**Premises and signs.** A borosilicate glass, a boron-rich layer of thickness $w(t)$ and a silicon wafer are stacked in one dimension. Fluxes count boron atoms per area and time and are positive towards the silicon. The layer holds a uniform, constant boron density $N_b$. The glass is not depleted. The silicon is semi-infinite and free of boron at $t=0$; from then on its surface is saturated at $C_s$, and its boron diffusivity $D$ is constant. The claim under comment is

$$w=a\sqrt t,\qquad a=\frac{\sqrt{S^2+2N_bG}-S}{N_b},\qquad S=C_s\sqrt{D/\pi},$$

where $G/w$ is the flux that the layer passes.

## Comment 1: on "the layer supplies $G/w$"

**Problem.** Mobile boron in the layer has diffusivity $D_\ell$. Its concentration is $c_1$ at the glass face $x=0$ and $c_2$ at the silicon face $x=w$, both constant, with $\Delta C=c_1-c_2>0$. The law $G/w$ with $G=D_\ell\,\Delta C$ belongs to a steady profile, yet the silicon face moves. Find the fluxes at both faces when $w=a\sqrt t$.

**Solution.** The function $\operatorname{erf}\!\big(x/2\sqrt{D_\ell t}\big)$ solves the diffusion equation. It is zero at $x=0$, and at $x=a\sqrt t$ it has the constant value $\operatorname{erf}\kappa$ with $\kappa=a/(2\sqrt{D_\ell})$. Both boundary conditions are therefore met by

$$c=c_1-\Delta C\,\frac{\operatorname{erf}\!\big(x/2\sqrt{D_\ell t}\big)}{\operatorname{erf}\kappa}.$$

The flux is $-D_\ell\,\partial c/\partial x$. In units of $G/w$ it equals

$$\text{at the glass: }\frac{2\kappa}{\sqrt\pi\,\operatorname{erf}\kappa}=1+\frac{\kappa^2}{3}+\dots,\qquad
\text{at the silicon: }\frac{2\kappa\,e^{-\kappa^2}}{\sqrt\pi\,\operatorname{erf}\kappa}=1-\frac{2\kappa^2}{3}+\dots$$

Both faces carry $G/w$ in the limit $\kappa\to0$. The moving face leaves the power of time untouched and changes the prefactor at order $\kappa^2$. Comment 3 bounds $\kappa$.

## Comment 2: on "saturated silicon removes $S/\sqrt t$"

**Problem.** Derive the uptake and the total amount taken up, given that the flux diverges at $t=0$. Hold the silicon face fixed at $x'=0$, with $x'$ pointing into the wafer.

**Solution.** The profile with surface value $C_s$ and no boron at great depth is $C=C_s\operatorname{erfc}\!\big(x'/2\sqrt{Dt}\big)$. Its slope at the surface is $-C_s/\sqrt{\pi Dt}$, so the flux into the silicon is

$$J=\frac{D\,C_s}{\sqrt{\pi Dt}}=\frac{S}{\sqrt t},\qquad S=C_s\sqrt{\frac D\pi}.$$

The amount taken up by time $t$ is

$$M=\int_0^t\frac{S}{\sqrt{t'}}\,dt'=2S\sqrt t .$$

It is finite and starts from zero, so the divergent initial flux removes no finite amount of boron at $t=0$.

## Comment 3: on "the self-similar layer is $a\sqrt t$"

**Problem.** Write the boron balance of the layer, show why the exponent is $1/2$, and select the root.

**Solution.** What the layer passes and the silicon does not take builds new layer:

$$N_b\frac{dw}{dt}=\frac Gw-\frac S{\sqrt t}.$$

Insert $w=a\,t^n$. The three terms vary as $t^{\,n-1}$, $t^{-n}$ and $t^{-1/2}$, and they share one power when $n=1/2$. Then $1/\sqrt t$ cancels, and multiplication by $a$ leaves

$$\tfrac12N_ba^2+Sa-G=0 .$$

The product of the two roots is $-2G/N_b<0$, so one root is positive. A thickness needs that one:

$$a=\frac{\sqrt{S^2+2N_bG}-S}{N_b}=\frac{2G}{S+\sqrt{S^2+2N_bG}} .$$

The second form avoids the difference of nearly equal numbers when $S$ is large. It also shows that $a>0$ for every finite $S$: a stronger sink makes the layer thinner but does not remove it. The reason lies in the supply, which rises as $1/w$ when the layer thins.

The quadratic also settles Comment 1. Since $Sa>0$, it gives $N_ba^2<2G$, and hence

$$\kappa^2=\frac{a^2}{4D_\ell}<\frac{\Delta C}{2N_b}.$$

The supply law $G/w$ therefore follows from the premise $\Delta C\ll 2N_b$: the drop in mobile boron across the layer is small against the boron that builds it.

## Comment 4: on what "strong uptake" means

**Problem.** Find the fraction $f$ of all supplied boron that stays in the layer, and express $a$ through it.

**Solution.** The supply up to time $t$ is $\int_0^t G/(a\sqrt{t'})\,dt'=2G\sqrt t/a$. The layer holds $N_ba\sqrt t$. Their ratio does not depend on time:

$$f=\frac{N_ba^2}{2G}.$$

Define the uptake number $\beta=S/\sqrt{2N_bG}$. The root of Comment 3 becomes $a=\sqrt{2G/N_b}\,\big(\sqrt{1+\beta^2}-\beta\big)$, so that

$$f=\big(\sqrt{1+\beta^2}-\beta\big)^2 .$$

Divided by $G$, the quadratic reads $f+Sa/G=1$, which gives

$$a=(1-f)\,\frac GS .$$

The fraction $f$ falls as $\beta$ rises. Call the uptake strong when $\beta>1$; then $f$ lies below $(\sqrt2-1)^2$, which is 0.172. In the limit $\beta\to\infty$ the ratio of $a$ to $G/S$ tends to 1, and $N_b$ drops out. The layer then has the thickness at which its supply matches the demand of the silicon.

## Comment 5: on the "survival" of a layer that is already there

**Problem.** A layer of thickness $w_0>0$ exists at $t=0$, when the uptake begins. Take both flux laws, $G/w$ and $S/\sqrt t$, to hold from that moment. Does the silicon consume the layer, and does the layer forget $w_0$?

**Solution.** Put $y=w/\sqrt t$ and $b=a/f$. From the quadratic, $ab=2G/N_b$ and $b-a=2S/N_b$. The balance turns into

$$\frac{dy}{d\ln t}=\frac{G}{N_by}-\frac S{N_b}-\frac y2=-\frac{(y-a)(y+b)}{2y}.$$

Separate the variables, using

$$\frac{2y}{(y-a)(y+b)}=\frac2{a+b}\left(\frac a{y-a}+\frac b{y+b}\right).$$

Integration gives a constant of the motion. Its value follows from $t\to0$, where $w\to w_0$:

$$\big(w-a\sqrt t\big)^{f}\,\Big(w+\frac af\sqrt t\Big)=w_0^{\,1+f}.$$

The right side is positive, so the first factor cannot reach zero. The layer stays thicker than $a\sqrt t$ and is never consumed. At late times the second factor grows as $\sqrt t$, and the excess $w-a\sqrt t$ falls as $t^{-1/(2f)}$. The smaller $f$ is, the steeper is this loss of memory.

The thickness still passes through a minimum. At first $S/\sqrt t$ exceeds $G/w_0$ and the layer shrinks. Since $y$ falls steadily from infinity towards $a$, it crosses the value $G/S=a/(1-f)$ once, and there $dw/dt=0$. At this point $a\sqrt t=(1-f)w$, so the two factors are $(fw)^f$ and $w/f$. Hence

$$w_{\min}=w_0\,f^{\,(1-f)/(1+f)},\qquad t_{\min}=\left(\frac{S\,w_{\min}}{G}\right)^2 .$$

The surviving part of the initial thickness depends on $f$ alone.

## Comment 6: on the silicon face that was held fixed

**Problem.** Let new layer form at the silicon face and consume a volume $\varphi$ of silicon per volume of layer, so that the face recedes by $\varphi w$. Is the layer still parabolic, and what happens to the uptake?

**Solution.** With $w=a\sqrt t$ the face lies at $x'=\varphi a\sqrt t$ in the frame of the wafer. The saturated profile ahead of it is

$$C=C_s\,\frac{\operatorname{erfc}\!\big(x'/2\sqrt{Dt}\big)}{\operatorname{erfc}\zeta},\qquad \zeta=\frac{\varphi a}{2\sqrt D}.$$

Integrate from the face into the depth to obtain the boron in the remaining silicon:

$$M=2S\,q(\zeta)\sqrt t,\qquad q(\zeta)=\frac{e^{-\zeta^2}}{\operatorname{erfc}\zeta}-\sqrt\pi\,\zeta .$$

This amount already allows for the dissolved boron that the advancing layer sweeps up. The total balance, layer plus silicon, becomes

$$\tfrac12N_ba^2+S\,q\!\left(\frac{\varphi a}{2\sqrt D}\right)a-G=0 .$$

No time appears in it, so the parabolic law persists and the coefficient alone shifts. For small $\zeta$,

$$q=1-\Big(\sqrt\pi-\frac2{\sqrt\pi}\Big)\zeta+\dots$$

The bracket is positive. To first order, a receding face lowers the net uptake and thickens the layer.

## Comment 7: on a borosilicate source at 1100 °C

**Problem.** Apply the chain to a model of a borosilicate source at 1100 °C with strong silicon uptake. The temperature enters through these assumed parameters:

| Parameter | Assumed value |
|---|---|
| boron density of the layer, $N_b$ | 2 × 10²² cm⁻³ |
| drop in mobile boron, $\Delta C$ | 10²⁰ cm⁻³ |
| diffusivity in the layer, $D_\ell$ | 4 × 10⁻¹⁴ cm²/s |
| saturated surface value, $C_s$ | 5 × 10²⁰ cm⁻³ |
| diffusivity in silicon, $D$ | 4 × 10⁻¹² cm²/s |
| silicon consumed per layer volume, $\varphi$ | 0.5 |

The anneal lasts 7200 s. Find the layer thickness and the division of the boron, first without an initial layer and then the thickness with an initial layer of 30 nm. Check the premises.

**Solution.** *Regime.* The supply coefficient $G=D_\ell\,\Delta C$ is 4.00 × 10⁶ cm⁻¹ s⁻¹. The uptake number $\beta$ is 1.41. It exceeds 1, so the uptake is strong in the sense of Comment 4. The layer keeps the fraction $f$ = 0.101 of the supplied boron.

*Thickness.* The parabolic constant $a^2$ is 0.00406 nm²/s, and after 7200 s the layer is 5.41 nm thick. The limiting form $(G/S)\sqrt t$ would give 6.02 nm, which is larger by the factor $1/(1-f)$.

*Boron.* The layer holds $N_bw$ = 1.08 × 10¹⁶ cm⁻², and the silicon has taken up $2S\sqrt t$ = 9.57 × 10¹⁶ cm⁻². Their sum equals the total supply $2G\sqrt t/a$.

*An initial layer.* A layer of 30 nm first thins to 4.64 nm, reached after 4280 s, and then grows again. At the end of the anneal the constant of the motion gives 5.45 nm. This exceeds the layer that started from nothing by 0.040 nm.

Both initial layers thin to a minimum and then join the straight line $a\sqrt t$ of the layer that started from nothing, the thinner one earlier. The plot shows the thickness $w$ against time on logarithmic axes for $w_0$ = 30 nm and 10 nm, with the assumed parameters of the table held fixed.

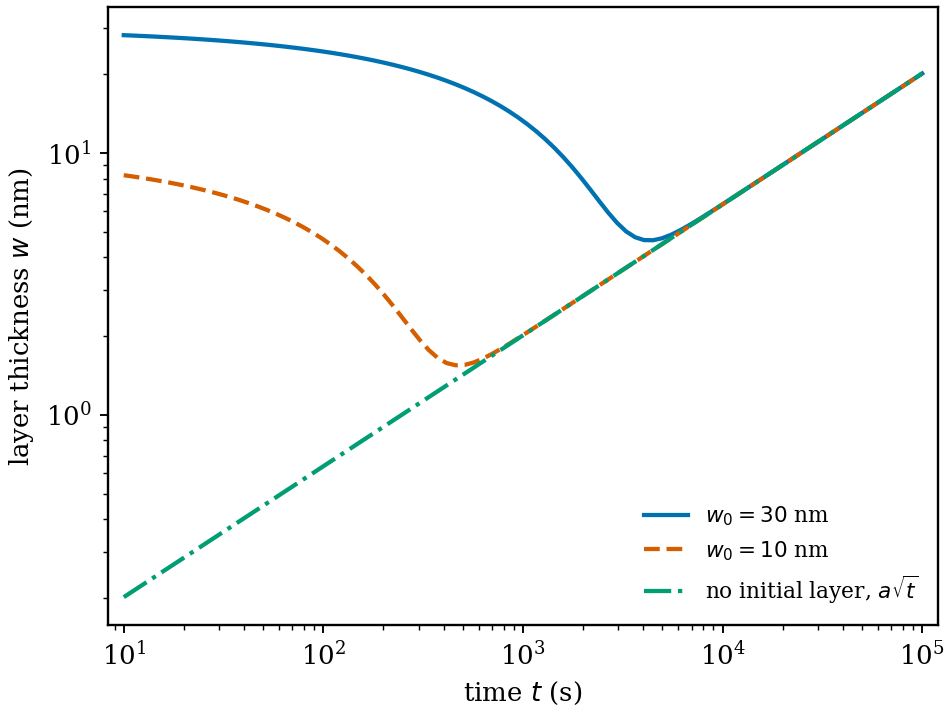

*Premises.* For the self-similar layer $\kappa^2$ is 2.5 × 10⁻⁴, below the bound $\Delta C/(2N_b)$ = 0.0025. By Comment 1 the flux at either face then differs from $G/w$ by less than one part in a thousand. The balance of Comment 6, solved for the receding face, raises $a$ by 0.042 %. In this model the boron-rich layer survives the strong sink as a thin film that grows parabolically.